Superdiffusive conductivity exponent from power-law phonon scattering

RESULT

Let Debye phonons have the relaxation time τ = Aω⁻ⁿ with n > 3, and let every mean free path longer than L be cut to L. For L much longer than the path Λ_D at the Debye frequency ω_D, the effective conductivity follows

k_eff ∝ L^p, with p = 1 − 3/n.

The corresponding Lévy exponent is α = 1 + 3/n, defined by a flight-length density that falls as ℓ^(−1−α). Hence p = 2 − α. Ideal Rayleigh alloy scattering has n = 4, which gives k_eff ∝ L^(1/4) and α = 7/4.

Under periodic surface heating at frequency f (cycles per unit time), with L set equal to the thermal penetration depth, the leading law becomes

k_eff ∝ f^(−(n−3)/(n+3)) Λ_D^(6/(n+3)).

For n = 4 the exponents are −1/7 for f and 6/7 for Λ_D.

PREMISES

The three acoustic branches share one speed v. The modes are classical (k_B T ≫ ħω_D), scattering is isotropic, and A does not depend on temperature. The total heat capacity per volume is C. The conductivity is evaluated quasi-statically at a single length L.

QUESTION

A model alloy of the indium aluminium arsenide kind has n = 4, an assumed speed v = 3000 m/s and an assumed path Λ_D = 1 nm. Its surface is heated at f = 10⁷ s⁻¹. How does k_eff respond to each of the following changes, made one at a time?

(a) The frequency is raised to 10⁸ s⁻¹.
(b) The scattering rate is doubled at every phonon frequency.
(c) The scattering exponent is raised from 4 to 5 at unchanged Λ_D.
(d) Internal boundaries cut all paths to an assumed length d = 100 nm.
(e) The temperature is raised within the premises, at fixed C.

PREDICTION BY REASONING

The penetration depth obeys L² = k_eff(L)/(πfC), or k_eff(L)/L² = πfC. Each mode contributes to the left side in proportion to min(Λ, L)/L², which falls as L grows. There is therefore one solution L, and k_eff = πfCL² at that solution.

(a) A higher f requires a larger k_eff(L)/L², hence a smaller L. More paths are cut, and k_eff falls.

(b) Halving all paths lowers k_eff(L) at each L ≥ Λ_D, so both L and k_eff fall. The fall is by less than half. At the trial depth L/√2, each mode has the path min(Λ/2, L/√2), which is at least half of min(Λ, L) and exceeds half for the cut modes. The trial depth is thus too small, and the true k_eff exceeds half its old value.

(c) Below ω_D the path Λ_D(ω_D/ω)ⁿ grows with n. Each path is lengthened or remains cut at L, so k_eff(L), the depth and k_eff all rise.

(d) If d is shorter than the original depth, more path length is removed and k_eff falls. While d remains shorter than the depth, k_eff no longer depends on f.

(e) Neither the mode heat capacities nor the paths change. The response is zero.

PREDICTION BY CALCULATION

With s = L/Λ_D, the conductivity for n = 4 and s ≥ 1 is

k_eff = CvΛ_D [(4/3)s^(1/4) − 1].

Inserting this into the depth condition gives the original depth L = 756 nm. The factors below are new k_eff divided by original k_eff. "Leading" keeps the power of s alone; "full" also keeps the constant term due to the finite Debye frequency.

(a) Higher heating frequency: leading 0.720, full 0.665.
(b) Doubled scattering rate: leading 0.552, full 0.562.
(c) Exponent 5 instead of 4: leading 1.96, full 2.23.
(d) Paths cut to d: leading 0.590, full 0.537.
(e) Higher temperature: leading 1, full 1.

The signs agree with the reasoning. In (a) the full response is stronger than the leading one, because subtracting a constant from a growing power raises its logarithmic slope. In (d), raising f to 10⁸ s⁻¹ as well leaves the full factor at 0.537, since the penetration depth is then 175 nm and still exceeds d.

The full conductivity lies below its leading power law and rises more steeply with the cut length L, as plotted here on logarithmic axes for n = 4 and Λ_D = 1 nm. The two curves draw together as L grows, but at the original depth, marked by the vertical line, the full value is still only 0.86 of the leading one.

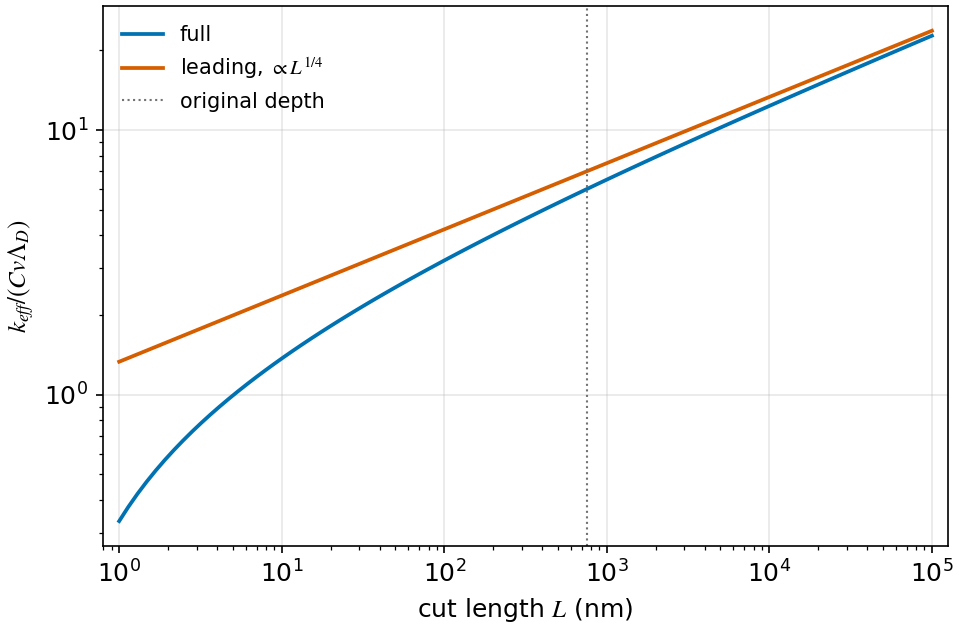

These factors belong to the model and its assumed parameters. In all listed cases 2πfL/v is below 1/10, with L replaced by d in (d), so crossing the cut length takes a small part of a heating cycle.

PROOF

1. Conductivity. The classical Debye heat capacity per frequency is C_ω = 3Cω²/ω_D³. Kinetic theory gives

k_eff = (v/3) ∫₀^ω_D C_ω min(Λ, L) dω, with Λ = vτ = Λ_D(ω_D/ω)ⁿ.

Put x = ω/ω_D. Paths are cut below x_L = s^(−1/n), so for s ≥ 1

k_eff/(CvΛ_D) = s ∫₀^x_L x² dx + ∫_x_L^1 x^(2−n) dx
= s^p/3 + (s^p − 1)/(n − 3)
= [(n/3)s^p − 1]/(n − 3).

Since p > 0 for n > 3, the power dominates the constant as s → ∞. This proves k_eff ∝ L^(1−3/n).

2. Lévy exponent. In the relaxation-time model, scattering sends energy into modes at a rate proportional to C_ω/τ, and a flight in a mode has length density e^(−ℓ/Λ)/Λ. With ℓ in units of Λ_D, the combined density at large ℓ is proportional to

∫₀^∞ x² · xⁿ · xⁿ exp(−ℓxⁿ) dx ∝ ℓ^(−(2n+3)/n) = ℓ^(−2−3/n).

Extending the upper limit from 1 to infinity adds an exponentially small term. Comparison with ℓ^(−1−α) gives α = 1 + 3/n, which lies between 1 and 2. The mean square flight length truncated at L grows as ∫^L ℓ^(1−α) dℓ ∝ L^(2−α), the same power as k_eff.

3. Penetration depth. For a temperature wave exp(2πift − qx) with x now the depth, the diffusion equation gives q² = 2πifC/k_eff. Its decaying solution is q = (1 + i)/L with L² = k_eff/(πfC).

4. Response exponents. The leading conductivity is proportional to CvΛ_D^(3/n)L^p. Substitution into the depth condition gives

L^(2−p) = L^α ∝ vΛ_D^(3/n)/f.

Then k_eff = πfCL² scales as f^(1−2/α) Λ_D^(6/(nα)). Inserting α = (n + 3)/n yields the exponents −(n − 3)/(n + 3) and 6/(n + 3).